# Pump-down of a gauge housing through the etch chamber

Dear colleague,

Your gauge sits in a small housing, the housing hangs on a long narrow tube, and the tube opens into the etch chamber that carries the pump. Gas in the housing must therefore cross the chamber before it is removed. The pressure in each volume then falls as a sum of two exponentials. The two time constants add up to a simple expression in the volumes, the tube conductance and the pumping speed, and this sum is an upper bound on the slower one. I derive this below, show how the sum appears in your gauge record, and end with numbers.

## 1. Premises and conventions

The housing has volume $V_1$ and pressure $p_1(t)$. The chamber has volume $V_2$ and pressure $p_2(t)$. I assume the following.

1. The gas is ideal and has the same constant temperature $T$ everywhere. A volume $V$ at pressure $p$ then holds $pV/(k_BT)$ molecules, so the product $pV$ counts molecules up to a fixed factor.
2. The pressure is uniform within each volume.
3. The tube passes the net flow $C(p_1-p_2)$ from housing to chamber, in units of pressure times volume per time. The conductance $C$ is constant, the flow follows the momentary pressures, and the tube itself stores no gas.
4. The pump removes the flow $Sp_2$ from the chamber. The speed $S$ is constant, refers to the chamber port, and includes everything between port and pump. Nothing flows back.
5. No gas enters from walls or leaks. Section 7 relaxes this premise.

All four parameters $V_1,V_2,C,S$ are positive. A decay rate is written $x$, its time constant $\tau=1/x$.

## 2. The two balances

The housing loses gas through the tube. The chamber gains that gas and loses gas to the pump. Counting molecules in each volume gives

$$V_1\frac{dp_1}{dt}=-C(p_1-p_2),$$

$$V_2\frac{dp_2}{dt}=C(p_1-p_2)-Sp_2 .$$

These equations are linear with constant coefficients, so I look for solutions in which both pressures decay at one common rate: $p_1=Ae^{-xt}$ and $p_2=Be^{-xt}$. Inserting them and dividing by the exponential leaves

$$(C-V_1x)A=CB,\qquad (C+S-V_2x)B=CA .$$

If $A$ were zero, the first relation would make $B$ zero as well, and the second relation gives the converse. In a nonzero solution both amplitudes are therefore nonzero. Multiplying the two relations and dividing by $AB$ yields

$$(C-V_1x)(C+S-V_2x)=C^2 .$$

On expanding the left side, the term $C^2$ cancels and

$$V_1V_2x^2-\left[CV_2+(C+S)V_1\right]x+CS=0. $$

Conversely, each root of this quadratic supplies a solution: take $A=C$ and $B=C-V_1x$. The first relation then holds by construction, and the second is the product condition just written.

## 3. Two different positive rates

Abbreviate the bracket as $b=CV_2+(C+S)V_1$. The discriminant is $b^2-4V_1V_2CS$. To find its sign, use

$$b^2=\left[CV_2-(C+S)V_1\right]^2+4C(C+S)V_1V_2 .$$

Subtracting $4V_1V_2CS$ removes the part of the last term that contains $S$:

$$b^2-4V_1V_2CS=\left[CV_2-(C+S)V_1\right]^2+4C^2V_1V_2>0 .$$

The roots are therefore real and different. Their product $CS/(V_1V_2)$ is positive, so they share a sign, and their sum $b/(V_1V_2)$ is positive, so that sign is plus. Both solutions decay, without oscillation.

Call the smaller rate $x_s$ (slow) and the larger $x_f$ (fast), with time constants $\tau_s=1/x_s$ and $\tau_f=1/x_f$, so that $\tau_s>\tau_f>0$. Two first-order equations have a two-dimensional space of solutions. The two decays have different rates and are linearly independent, so they span that space. Every pump-down under the premises is a combination of them.

## 4. The sum rule and the bound

The sum of the time constants follows from the sum and product of the rates:

$$\tau_s+\tau_f=\frac{x_s+x_f}{x_sx_f}=\frac{CV_2+(C+S)V_1}{CS}.$$

Dividing term by term gives the central result, which I call $\Theta$:

$$\boxed{\;\tau_s+\tau_f=\Theta,\qquad \Theta=V_1\left(\frac1C+\frac1S\right)+\frac{V_2}{S}\;}$$

Each volume is multiplied by the flow resistance between it and the pump. Housing gas meets the tube and the pump in series, $1/C+1/S$. Chamber gas meets the pump, $1/S$.

The product of the time constants is

$$\Pi=\tau_s\tau_f=\frac{V_1V_2}{CS}.$$

Because $\tau_f$ is positive, the sum rule implies $\tau_s<\Theta$. Because $\tau_s$ is the larger of the two, it also exceeds half their sum. Hence

$$\frac{\Theta}{2}<\tau_s<\Theta .$$

A second lower bound comes from the quadratic itself. Set $x=C/V_1$. The factor $C-V_1x$ vanishes, and the quadratic, which equals $(C-V_1x)(C+S-V_2x)-C^2$, takes the value $-C^2$. A parabola that opens upward is negative between its roots, so $x_s<C/V_1<x_f$. With $\tau_1=V_1/C$, the time constant the housing would have if the chamber were held at zero pressure, this reads

$$\tau_f<\tau_1<\tau_s<\Theta=\tau_1+\frac{V_1+V_2}{S}.$$

The chamber thus lengthens the slow time constant beyond $\tau_1$, but by less than $(V_1+V_2)/S$.

For the individual values, insert $x=1/\tau$ into the quadratic and multiply by $\tau^2/(CS)$:

$$\tau^2-\Theta\tau+\Pi=0,\qquad \tau_s=\frac{\Theta+\sqrt{\Theta^2-4\Pi}}{2},\qquad \tau_f=\frac{\Pi}{\tau_s}.$$

## 5. The pressures after a uniform start

Suppose both volumes begin at the same pressure $p_0$ and the pump valve opens at $t=0$. The initial tube flow is zero, so the housing balance gives $dp_1/dt=0$ at $t=0$. Write $p_1=ae^{-t/\tau_s}+ce^{-t/\tau_f}$. The two starting conditions are

$$a+c=p_0,\qquad \frac{a}{\tau_s}+\frac{c}{\tau_f}=0 .$$

The second gives $c=-a\tau_f/\tau_s$, and the first then gives $a=p_0\tau_s/(\tau_s-\tau_f)$. Therefore

$$p_1(t)=p_0\,\frac{\tau_se^{-t/\tau_s}-\tau_fe^{-t/\tau_f}}{\tau_s-\tau_f}.$$

Its derivative is

$$\frac{dp_1}{dt}=-p_0\,\frac{e^{-t/\tau_s}-e^{-t/\tau_f}}{\tau_s-\tau_f},$$

which is negative for $t>0$. The housing balance, solved for the chamber pressure, reads $p_2=p_1+\tau_1\,dp_1/dt$. Inserting the two expressions gives

$$p_2(t)=p_0\,\frac{(\tau_s-\tau_1)e^{-t/\tau_s}+(\tau_1-\tau_f)e^{-t/\tau_f}}{\tau_s-\tau_f}.$$

Both coefficients are positive, since $\tau_1$ lies between the time constants. For $t>0$ the pressures obey $0<p_2<p_1<p_0$: the gauge reads higher than the chamber pressure throughout the pump-down.

At late times the fast exponential vanishes relative to the slow one, and the ratio of the pressures tends to a constant:

$$\frac{p_1}{p_2}\to\frac{\tau_s}{\tau_s-\tau_1}.$$

Both pressures then fall with the same time constant. A straight line on your semilogarithmic plot therefore does not show that gauge and chamber agree.

## 6. Where the sum appears in the gauge record

**As an area.** Integrate the total balance, $d(V_1p_1+V_2p_2)/dt=-Sp_2$, from the uniform start to infinite time. All the gas leaves, so

$$\int_0^\infty p_2\,dt=\frac{(V_1+V_2)p_0}{S}.$$

The housing balance, integrated in the same way, gives

$$\int_0^\infty(p_1-p_2)\,dt=\frac{V_1p_0}{C}.$$

Adding the two results,

$$\frac1{p_0}\int_0^\infty p_1\,dt=\frac{V_1}{C}+\frac{V_1+V_2}{S}=\Theta .$$

The area under the normalised gauge curve is the sum of the time constants. No fit of two exponentials is needed to obtain it.

**As a slope.** Define the apparent time constant $\theta(t)=-p_1/(dp_1/dt)$, which is what you read from the local slope of $\ln p_1$. Each exponential in $p_1$ has a time constant satisfying $\Pi/\tau^2-\Theta/\tau+1=0$, so their combination satisfies

$$\Pi\frac{d^2p_1}{dt^2}+\Theta\frac{dp_1}{dt}+p_1=0 .$$

At an inflection point of $p_1(t)$, on linear axes, the first term is zero and $\theta=\Theta$. To locate this point, differentiate once more:

$$\frac{d^2p_1}{dt^2}=\frac{p_0}{\tau_s-\tau_f}\left(\frac{e^{-t/\tau_s}}{\tau_s}-\frac{e^{-t/\tau_f}}{\tau_f}\right).$$

This vanishes when $e^{t(1/\tau_f-1/\tau_s)}=\tau_s/\tau_f$. The left side rises steadily from 1, and the right side exceeds 1, so there is one solution:

$$t_*=\frac{\tau_s\tau_f}{\tau_s-\tau_f}\ln\frac{\tau_s}{\tau_f}.$$

After $t_*$ the second derivative is positive. Solving the second-order equation for $p_1$ and dividing by $-dp_1/dt$ gives

$$\theta=\Theta+\Pi\,\frac{d^2p_1/dt^2}{dp_1/dt},$$

and the negative first derivative makes the last term negative, so $\theta<\Theta$. Before $t_*$ the sign is reversed and $\theta>\Theta$. The explicit pressures also give

$$\theta-\tau_s=(\tau_s-\tau_f)\,\frac{e^{-t/\tau_f}}{e^{-t/\tau_s}-e^{-t/\tau_f}}>0 ,$$

and this difference tends to zero at late times. A slope read after the inflection therefore lies between $\tau_s$ and $\Theta$. A slope read before it exceeds even the upper bound on $\tau_s$, although neither exponential has so long a time constant.

## 7. Constant gas loads

Now let constant gas loads $Q_1$ and $Q_2$ enter the housing and the chamber, in units of pressure times volume per time. They are added to the right sides of the two balances. In the steady state the tube carries $Q_1$ and the pump removes both loads:

$$p_{2,\infty}=\frac{Q_1+Q_2}{S},\qquad p_{1,\infty}=\frac{Q_1}{C}+\frac{Q_1+Q_2}{S}.$$

Subtract these steady equations from the balances. The loads cancel, and the differences $p_1-p_{1,\infty}$ and $p_2-p_{2,\infty}$ obey the equations of Section 2. The time constants, their sum and the bound are thus unchanged. The formulas of Sections 5 and 6 for a uniform start carry over to the differences if these start equal. When $Q_1$ is not zero, equal starting pressures do not meet that condition, because the two steady pressures differ by $Q_1/C$.

## 8. Numbers for a gauge housing on an etch chamber

Take a model system with these data and no gas loads.

| Quantity | Value |
|---|---|
| Housing volume $V_1$ | 500 cm³ |
| Chamber volume $V_2$ | 0.04 m³ |
| Pumping speed $S$ at the chamber port | 0.04 m³/s |
| Tube diameter $d$ | 8 mm |
| Tube length $L$ | 0.4 m |
| Temperature $T$ | 300 K |
| Molecular mass $m$ | 28 amu |
| Uniform starting pressure $p_0$ | 0.01 Pa |

**Flow regime.** For hard-sphere molecules of an assumed diameter $\sigma=$ 0.4 nm, the mean free path at the starting pressure is

$$\lambda=\frac{k_BT}{\sqrt2\,\pi\sigma^2p_0},$$

which gives 0.583 m. This is more than ten times the tube diameter, the criterion for molecular flow adopted here. Both pressures fall below $p_0$, so the criterion remains satisfied during the pump-down.

**Conductance.** For molecular flow through a long round tube with diffusely scattering walls, Knudsen's formula gives

$$C=\frac{\pi d^3}{12L}\,\bar v,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$

The mean molecular speed is 476 m/s and the conductance is 160 cm³/s.

**Time constants.** The housing term is $\tau_1=V_1/C=$ 3.13 s, and the time to pump both volumes is $(V_1+V_2)/S=$ 1.01 s. Their sum is

$$\Theta=\tau_s+\tau_f,\quad\text{with the value}$$

4.15 s. The quadratic for $\tau$ then gives $\tau_s=$ 3.15 s and $\tau_f=$ 0.994 s. The slow time constant lies between $\tau_1$ and $\Theta$, as derived.

The slow time constant $\tau_s$ is compared with its bounds $\Theta/2$ and $\Theta$, and with $\tau_f$, as the chamber volume $V_2$ varies at fixed $V_1=$ 500 cm³, $S=$ 0.04 m³/s and $C=$ 160 cm³/s. For a small chamber $\tau_s$ lies close to $\Theta$, but near $V_2=$ 0.126 m³ the two time constants are almost equal and $\tau_s$ is only just above $\Theta/2$. For larger chambers $\tau_s$ rises away from the lower bound, while $\tau_f$ levels off.

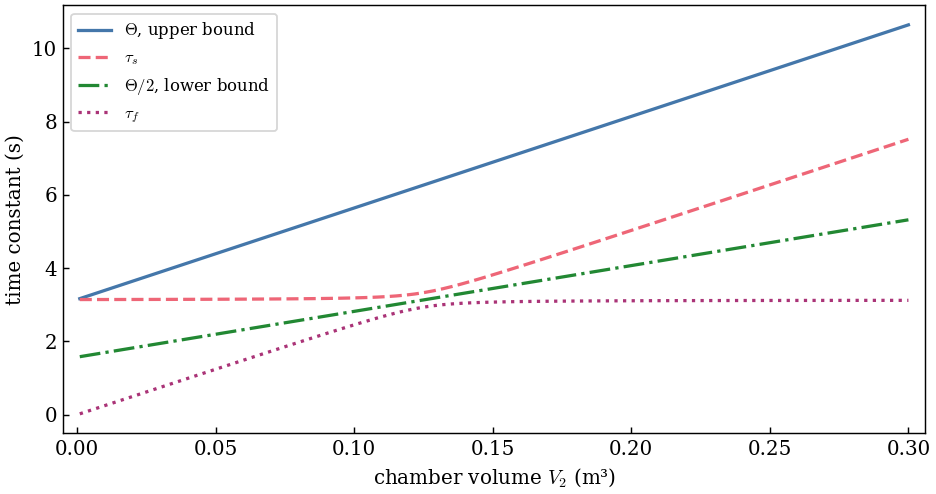

**The gauge record.** The inflection comes at $t_*=$ 1.68 s, where the local slope gives $\Theta$. At $t=$ 20 s the housing is at 2.56 × 10⁻⁵ Pa and the chamber at 1.49 × 10⁻⁷ Pa. The late-time ratio $\tau_s/(\tau_s-\tau_1)$ is 172: in this model, that is the factor by which the late gauge reading exceeds the chamber pressure.